The Sternheimer factor of one- and two-electron ions

A nucleus with an electric quadrupole moment senses the electric field gradient at its own position. Charges outside an atom create such a gradient. They also distort the electron cloud of the atom, and the distorted cloud adds a gradient of its own. The Sternheimer factor γ∞ is defined by the sum of the two:

q = q₀ + q_el = (1 − γ∞) q₀.   (1)

Here q₀ is the gradient of the external charges at the nucleus, and q_el is the gradient of the electrons, taken to first order in q₀. A positive γ∞ means that the cloud opposes the applied gradient. The subscript ∞ marks sources that lie outside the cloud. The nine problems below derive γ∞ for ions with one or two 1s electrons and apply it to a model of a hydrogen atom in a process plasma.

Premises and conventions

The electrons are nonrelativistic and in their ground state. The nucleus has charge Ze, is held fixed at the origin and acts on the electrons as a point charge. The external charges are static and arranged symmetrically about the z axis.

For an electrostatic potential φ, "the gradient" means ∂²φ/∂z² − (1/3)∇²φ at the origin. This is the zz component of the traceless tensor of second derivatives, the part to which a quadrupole moment couples.

Atomic units are used unless SI units are shown. Lengths are in Bohr radii, a₀ = 0.0529 nm, energies are in hartrees, Eₕ = 27.2 eV, and charges are in units of e, so that the electron has charge −1. The unit of gradient is Eₕ/(e a₀²) = 9.72 × 10²¹ V/m².

The angle θ is measured from the z axis, and Pₗ is the Legendre polynomial of order l in cos θ. In particular, P₂ = (3cos²θ − 1)/2. Averaged over all directions, P₂ gives 0, P₂² gives 1/5, and P₂Pₗ gives 0 for l ≠ 2.

Problem 1. The perturbation and the quantity to be measured

(a) Find the energy of an electron in an external potential with gradient q₀. (b) Find the gradient that an electron cloud of number density n produces at the nucleus.

Solution

(a) In a region free of external charges, their potential obeys Laplace's equation. With axial symmetry it is a sum of terms proportional to r^l Pₗ. The term that has second derivatives at the origin is

r²P₂ = z² − (x² + y²)/2.

Its Laplacian is zero and its second derivative along z is 2. The potential with gradient q₀ is therefore φ = (q₀/2) r²P₂. Multiplying by the electron's charge gives the perturbing energy

W = λ r²P₂, with λ = −q₀/2.   (2)

Problem 6 shows that the terms with other values of l add nothing to the gradient in first order.

(b) Put a point charge c at distance r and polar angle θ. At a point z on the axis its potential is c/√(r² − 2rz cos θ + z²). Differentiating twice with respect to z and setting z = 0 gives

c (3cos²θ − 1)/r³ = 2c P₂/r³.

A volume element of the cloud carries the charge −n d³r, so

q_el = −∫ n (2P₂/r³) d³r.   (3)

The angles are integrated first. Charge located at the origin itself contributes equally to the second derivatives along x, y and z, and is removed by the Laplacian term in the definition of the gradient. Since P₂ averages to zero, a spherical cloud gives q_el = 0.

Problem 2. The first-order equation

One electron is bound in the 1s state of a nucleus of charge Z. Reduce its first-order response to W to an ordinary differential equation in r.

Solution

The unperturbed Hamiltonian, ground state and energy are

H₀ = −(1/2)∇² − Z/r,  ψ₀ = √(Z³/π) exp(−Zr),  E₀ = −Z²/2.

Angle brackets will denote an average over this state, taken with the radial weight w(r) = 4Z³r² exp(−2Zr). The integral of r^m exp(−2Zr) from 0 to ∞ is m!/(2Z)^(m+1). For integers k ≥ −2 this gives

⟨r^k⟩ = ∫ w r^k dr = (k + 2)!/[2 (2Z)^k].   (4)

In particular, ⟨1/r⟩ = Z, ⟨r⟩ = 3/(2Z) and ⟨r²⟩ = 3/Z².

Write ψ = ψ₀ + λψ₁ and E = E₀ + λE₁. The terms linear in λ in the Schrödinger equation are

(H₀ − E₀)ψ₁ = (E₁ − r²P₂)ψ₀.

The energy shift E₁ is the ground-state average of r²P₂, which vanishes with the angular average of P₂. The right side then has the angular shape P₂, that of a d orbital. Because H₀ is spherically symmetric, it preserves this shape, and we can set

ψ₁ = f(r) P₂ ψ₀.

The perturbation thus mixes d character into the s state.

For any function G, the product rule and the relations H₀ψ₀ = E₀ψ₀ and dψ₀/dr = −Zψ₀ give

(H₀ − E₀)(Gψ₀) = −[(1/2)∇²G − Z ∂G/∂r] ψ₀.

For G = fP₂ the Laplacian is (f″ + 2f′/r − 6f/r²)P₂, where primes denote derivatives with respect to r and 6 is l(l + 1) for l = 2. Cancelling −P₂ψ₀ on both sides leaves

D[f] = r², where D[f] = (1/2)(f″ + 2f′/r − 6f/r²) − Z f′.   (5)

Problem 3. The distorted orbital

Solve equation (5), show that the solution is the physical one, and find the weight of the d admixture.

Solution

Acting on a power of r, the operator gives

D[r^k] = (1/2)(k − 2)(k + 3) r^(k−2) − kZ r^(k−1).   (6)

Thus D[r²] = −2Zr and D[r³] = 3r − 3Zr². The trial form f = a r² + b r³ turns equation (5) into

(3b − 2Za) r − 3Zb r² = r².

The r² terms require b = −1/(3Z). The terms in r then require a = 3b/(2Z) = −1/(2Z²). Hence

ψ₁ = −[r²/(2Z²) + r³/(3Z)] P₂ ψ₀.   (7)

This function is regular at the origin and normalizable. A second solution with these properties and the same angular shape would differ from it by a d eigenfunction of H₀ with energy −Z²/2. The lowest d level has principal quantum number 3 and energy −Z²/18, so no such eigenfunction exists, and the solution is unique.

The function ψ₁ is orthogonal to ψ₀ because P₂ averages to zero. The state therefore stays normalized to first order. The weight of the admixture is the squared norm of λψ₁, which is λ²⟨f²⟩/5. Equation (4) gives

⟨f²⟩ = ⟨r⁴⟩/(4Z⁴) + ⟨r⁵⟩/(3Z³) + ⟨r⁶⟩/(9Z²) = (45/8 + 105/4 + 35)/Z⁸ = 535/(8Z⁸),

and so

d weight = 107 λ²/(8Z⁸).   (8)

We take a d weight much smaller than 1 as the premise for using the first-order state at a finite value of q₀.

Problem 4. The Sternheimer factor of one electron

Calculate the gradient of the distorted cloud at the nucleus. Explain the sign of the result and its dependence on Z.

Solution

To first order the density is n = ψ₀² + δn, with

δn = 2λψ₀ψ₁ = 2λ f P₂ ψ₀².

The spherical part ψ₀² contributes nothing to equation (3). In the remaining part the angular average of P₂² supplies a factor 1/5:

q_el = −(4λ/5) ⟨f/r³⟩ = (2/5) q₀ ⟨f/r³⟩.

Equation (1) says that q_el = −γ∞q₀, so

γ∞ = −(2/5) ⟨f/r³⟩.   (9)

With f from equation (7) and ⟨1/r⟩ = Z,

⟨f/r³⟩ = −⟨1/r⟩/(2Z²) − 1/(3Z) = −1/(2Z) − 1/(3Z) = −5/(6Z).

The result for one 1s electron is

γ∞ = 1/(3Z).   (10)

To follow the sign, place positive external charges on the z axis, so that q₀ > 0 and λ < 0. Since f is negative, δn has the sign of P₂. Electron density moves from the equatorial plane toward the axis, where the positive charges lie. Extra negative charge along the axis gives a negative gradient at the nucleus, and so does a deficit of negative charge around the equator. Both oppose q₀.

The dependence on Z follows from the size of the orbital. At a fixed value of Zr, both terms of f scale as 1/Z⁴, while the factor 1/r³ in equation (3) scales as Z³. Their product scales as 1/Z: a more tightly bound electron shields less.

Problem 5. A second route to the same number

Let the perturbation have the more general form λ v(r) P₂, with v = r² near the nucleus. Show that the induced gradient can be found without solving for f, and use this to check equation (10).

Solution

The steps of Problem 2 now give D[f] = v. The quantity needed in equation (9) is still ⟨f/r³⟩. Introduce an auxiliary function g that obeys

D[g] = 1/r³.

By equation (6), D[1/r] = −3/r³ + Z/r² and D[1] = −3/r². In the combination g = A/r + B, the terms in 1/r³ require A = −1/3. The terms in 1/r² cancel if ZA − 3B = 0. Therefore

g = −1/(3r) − Z/9.   (11)

The radial weight obeys w′/w = 2/r − 2Z, so the operator can be written as

w D[f] = (1/2)(w f′)′ − 3w f/r².

Multiply this by g and subtract the same expression with f and g exchanged:

w (g D[f] − f D[g]) = (1/2)[w (g f′ − f g′)]′.

Now integrate from 0 to ∞. Near the origin w and f go as r² and g goes as 1/r, so the square bracket vanishes as r². At large r it vanishes through the exponential in w, provided that f grows no faster than a power of r. The two averages on the left are then equal:

⟨f/r³⟩ = ⟨g v⟩.   (12)

For v = r², equation (4) gives

⟨g r²⟩ = −⟨r⟩/3 − Z⟨r²⟩/9 = −1/(2Z) − 1/(3Z) = −5/(6Z).

This agrees with Problem 4 and again yields γ∞ = 1/(3Z), without use of equation (7).

Problem 6. How far away must the source be?

A point charge c sits on the z axis at a distance R from the nucleus. Find the factor γ(R) that replaces γ∞ in equation (1), to first order in c. Evaluate it for Z = 1.

Solution

The multipole expansion of the potential of the charge has the terms c r^l Pₗ/R^(l+1) for r < R and c R^l Pₗ/r^(l+1) for r > R. In first order each term acts separately. Because H₀ and ψ₀ are spherically symmetric, the term of order l changes the density by a radial function times Pₗ. Equation (3) multiplies this change by P₂ and averages over directions, which gives zero unless l = 2. In particular, the uniform field of the charge, which is the term l = 1, induces no gradient in first order.

By Problem 1 the applied gradient is q₀ = 2c/R³, so λ = −c/R³. The l = 2 part of the electron's energy is λ v(r) P₂, with

v = r² for r < R,  v = R⁵/r³ for r > R.

Equations (9) and (12) give γ(R) = −(2/5)⟨g v⟩. The function v differs from r² in the region r > R, so subtracting from γ∞ leaves

γ∞ − γ(R) = (2/5) ∫ w(r) [1/(3r) + Z/9] (r² − R⁵/r³) dr,   (13)

with the integral taken from R to ∞. The integrand is positive, so a source at a finite distance is shielded less than a remote one. The integrand also contains exp(−2Zr), so γ(R) tends to γ∞ as R grows. For Z = 1 the values are:

R in Bohr radii | γ(R)
2 | 0.2116
4 | 0.3231
6 | 0.3328
10 | 0.3333

At 6 Bohr radii the factor is already within one percent of its limit 1/3.

The distance R runs along the horizontal axis of the plot, which shows γ(R) from equation (13) for Z = 1. A charge deep inside the cloud is hardly shielded at all. The factor rises steeply as R passes the mean radius ⟨r⟩ = 3/2 and levels off at γ∞ = 1/3 once nearly all of the cloud lies closer to the nucleus than the charge does.

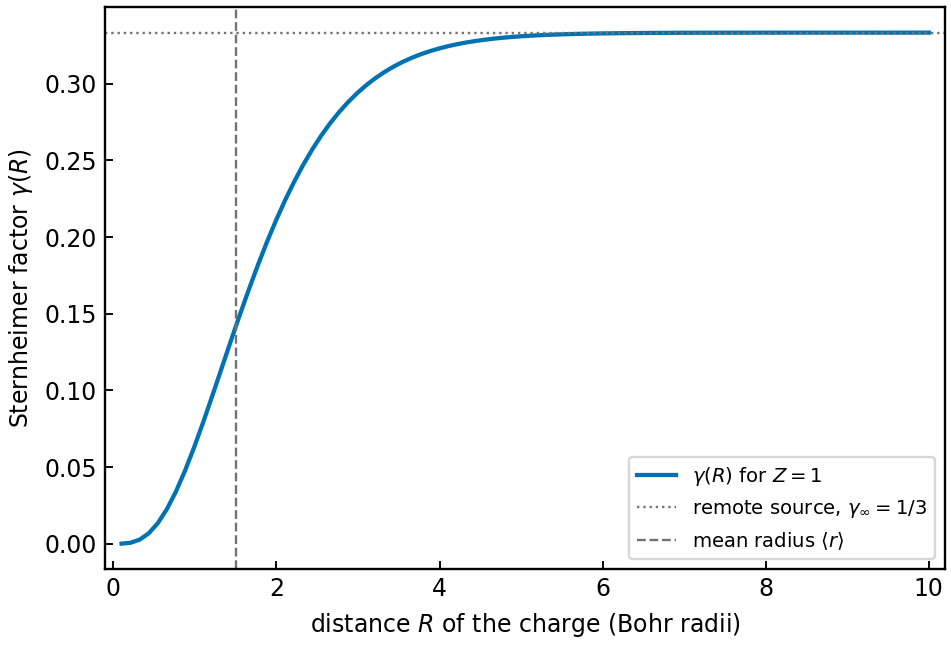

Problem 7. The screened charge in a two-electron ion

Two electrons with opposite spins occupy the same 1s orbital √(ζ³/π) exp(−ζr) around a nucleus of charge Z. Find the value of ζ that minimizes the energy.

Solution

The averages of equation (4) apply with ζ in place of Z. Each electron has kinetic energy ζ²/2 and energy −Z⟨1/r⟩ = −Zζ in the field of the nucleus.

For the repulsion, first find the potential energy U(r) of one electron in the cloud of the other. By Gauss's law, the charge inside the radius r acts as if it were at the center, and a shell of radius s > r contributes its charge divided by s. Adding the two parts gives

U(r) = 1/r − (ζ + 1/r) exp(−2ζr).

The averages needed are ⟨1/r⟩ = ζ, ⟨exp(−2ζr)⟩ = 1/8 and ⟨exp(−2ζr)/r⟩ = ζ/4. The repulsion energy is therefore

⟨U⟩ = ζ − ζ/8 − ζ/4 = 5ζ/8.

The total energy is E(ζ) = ζ² − 2Zζ + 5ζ/8. Its derivative, 2ζ − 2Z + 5/8, vanishes at

ζ = Z − 5/16,   (14)

where E = −ζ². In this description each electron screens 5/16 of a unit of nuclear charge from the other.

Problem 8. The Sternheimer factor of the screened 1s² ion

Adopt the following model. The two electrons move independently in the potential −ζ/r, with ζ from equation (14), and this potential stays fixed when the gradient is applied. Find γ∞ and compare it with that of the one-electron ion.

Solution

The model Hamiltonian is a sum of two one-electron Hamiltonians, and the perturbation is a sum of two terms of the form (2). The spatial wave function therefore remains a product of two identical orbitals. Each is distorted according to equation (7), with ζ in place of Z.

The density is the sum of the two orbital densities, and equation (3) is linear in the density. Each electron thus contributes 1/(3ζ), and

γ∞ = 2/(3ζ) = 2/[3(Z − 5/16)].   (15)

Without screening the result would be 2/(3Z). Screening enlarges the orbital and raises the factor by the ratio Z/(Z − 5/16). Equations (10) and (15) give:

Z | one-electron ion | γ∞ | two-electron ion | ζ | γ∞ of the model
1 | H | 0.333 | H⁻ | 0.6875 | 0.970
3 | Li²⁺ | 0.111 | Li⁺ | 2.6875 | 0.248
4 | Be³⁺ | 0.083 | Be²⁺ | 3.6875 | 0.181
5 | B⁴⁺ | 0.067 | B³⁺ | 4.6875 | 0.142

Every factor in the table lies between 0 and 1, so the gradient at the nucleus is reduced and keeps its sign.

The last column rests on the premise of a fixed screened potential. For Z = 1 the energy of Problem 7 is −ζ² = -0.473 hartree, above the energy −1/2 of a hydrogen atom and a free electron at rest. The trial function thus does not establish that H⁻ is bound, and the entry for H⁻ belongs to the model Hamiltonian.

Problem 9. A hydrogen atom in a process plasma

Model a hydrogen atom in a plasma by a frozen arrangement: the atom lies midway between two singly charged positive ions, treated as point charges at z = +R and z = −R. The distance is an assumed R = 1 nm. Give the nucleus an assumed spin I = 1 and an assumed quadrupole moment Q = 3 × 10⁻³¹ m². The results are those of this model.

Find (a) the applied gradient, (b) the distortion of the cloud, (c) the gradient at the nucleus and (d) the splitting produced by the quadrupole term of the spin Hamiltonian.

Solution

(a) The electric fields of the two ions cancel at the nucleus. Their gradients add, because P₂ = 1 in both directions along the axis. By Problem 1 each ion contributes 2/R³, so q₀ = 4/R³ in atomic units. The distance is 18.9 Bohr radii, which gives q₀ = 5.93 × 10⁻⁴ atomic units. In SI units,

q₀ = e/(πε₀R³) = 5.76 × 10¹⁸ V/m².

(b) For Z = 1, equation (7) reads

ψ₁ = −(r²/2 + r³/3) P₂ ψ₀,

and λ = −q₀/2 = −2.96 × 10⁻⁴. The relative change of the density is

δn/ψ₀² = q₀ (r²/2 + r³/3) P₂.

On the axis, one Bohr radius from the nucleus, this is an increase of 4.94 × 10⁻⁴. At the same radius in the equatorial plane it is a decrease of half that size. Equation (8) gives a d weight of 1.17 × 10⁻⁶, so the premise of a weight much smaller than 1 is met.

(c) Both ions are at the same distance, so they share the same γ(R). Equation (13) gives γ∞ − γ(R) = 7.0 × 10⁻¹⁴, which does not affect the figures shown below. Equation (10) with Z = 1 therefore applies:

γ∞ = 1/3.

The electron contributes q_el = −q₀/3 = −1.92 × 10¹⁸ V/m², and the nucleus senses

q = (2/3) q₀ = 3.84 × 10¹⁸ V/m².

(d) To first order in Q, a nucleus of spin I ≥ 1 in an axially symmetric gradient has the standard quadrupole Hamiltonian, in SI units,

H_Q = eQq [3I_z² − I(I + 1)] / [4I(2I − 1)],   (16)

where I_z has the eigenvalues m = −I, …, I. We evaluate this term by itself, apart from the Zeeman and magnetic hyperfine terms of the spin Hamiltonian.

For I = 1 its eigenvalues are eQq/4 for m = ±1 and −eQq/2 for m = 0. With Planck's constant h and the quadrupole coupling constant C_Q = eQq/h, the splitting in frequency units is

ν_Q = (3/4) C_Q = (3/4)(1 − γ∞) eQq₀/h.

A bare nucleus between the two ions would have C_Q = 418 Hz and ν_Q = 313 Hz. Inside the hydrogen atom it has C_Q = 279 Hz and ν_Q = 209 Hz. The single 1s electron cancels one third of the applied gradient, so a gradient inferred from the coupling constant of this atom must be multiplied by 1/(1 − γ∞) = 3/2 to recover the gradient of the external charges.